An ion channelled between crystal planes oscillates about the midplane while friction slows it. If the planes form a parabolic well and the drag is the same everywhere, the transverse energy $E_x$ falls as the square root of the total energy $E$. The forward motion is all kinetic, but the oscillator keeps half its energy, on average, in the well, where drag cannot reach it. This holds for weak damping and $E_x\ll E$. Real planes bend the well away from a parabola, and the drag may rise towards them. How wide may the oscillation be before the exponent $\tfrac12$ fails?

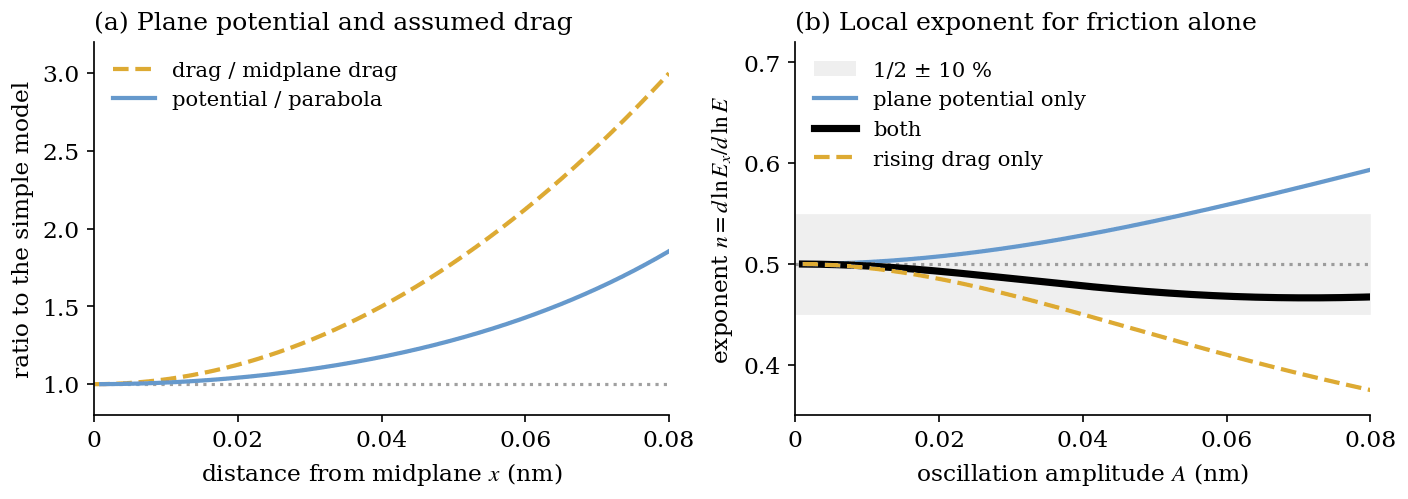

The figure treats arsenic in the wide {111} channel of CdTe, with the potential summed from static, smeared-out planes and an assumed quadratic rise of the drag. In panel (b), the two departures push the exponent in opposite directions. In a well that steepens faster than a parabola, the ion holds more than half its transverse energy as motion, so friction takes a larger share: the blue curve climbs. Extra drag near the turning points meets an ion with little sideways speed but its full forward speed. It mainly slows the forward motion, and the dashed curve sinks.

With both effects present, the black curve never leaves the grey band. That alone does not set a safe range, because the cancellation depends on how steeply the drag rises, which was assumed. Keep the calculated well and let the rise be anything from zero to the one drawn: the exponent then lies between the blue and black curves. The square-root law is therefore good to 10 % for as long as *both* lie in the band, up to

$$A\approx0.055\ \text{nm},$$

about two fifths of the way from the midplane to a plane. Follow this amplitude back to panel (a). The potential there is about 35 % above the parabola, and with uniform drag this alone uses up the 10 %. The drag drawn has nearly doubled, which the law survives only because the well steepens too: in a parabolic well, the dashed curve of panel (b) leaves the band at 0.04 nm.

The tolerance carries over directly to the cooling rate. If $S$ is the mean stopping force and $z$ the depth, an exponent $n$ means

$$\left.\frac{dE_x}{dz}\right|_{\text{friction}}=-\,n\,\frac{S\,E_x}{E},$$

so a 10 % error in $n$ is a 10 % error in this rate. Over a long path it does less harm than one might fear. With $n$ held at 0.55 while $E$ falls to a quarter, the ion keeps $4^{-0.55}=0.47$ of its transverse energy instead of 0.50. Friction also shrinks the amplitude, moving the ion leftwards in panel (b), towards $\tfrac12$.

The range applies to the friction term only. For a 600 keV ion at room temperature, estimates with a rough stopping force put heating by thermally displaced atoms at some 9 to 18 times the friction cooling at entrance. The net transverse energy then rises, and the square-root law supplies one term of its balance.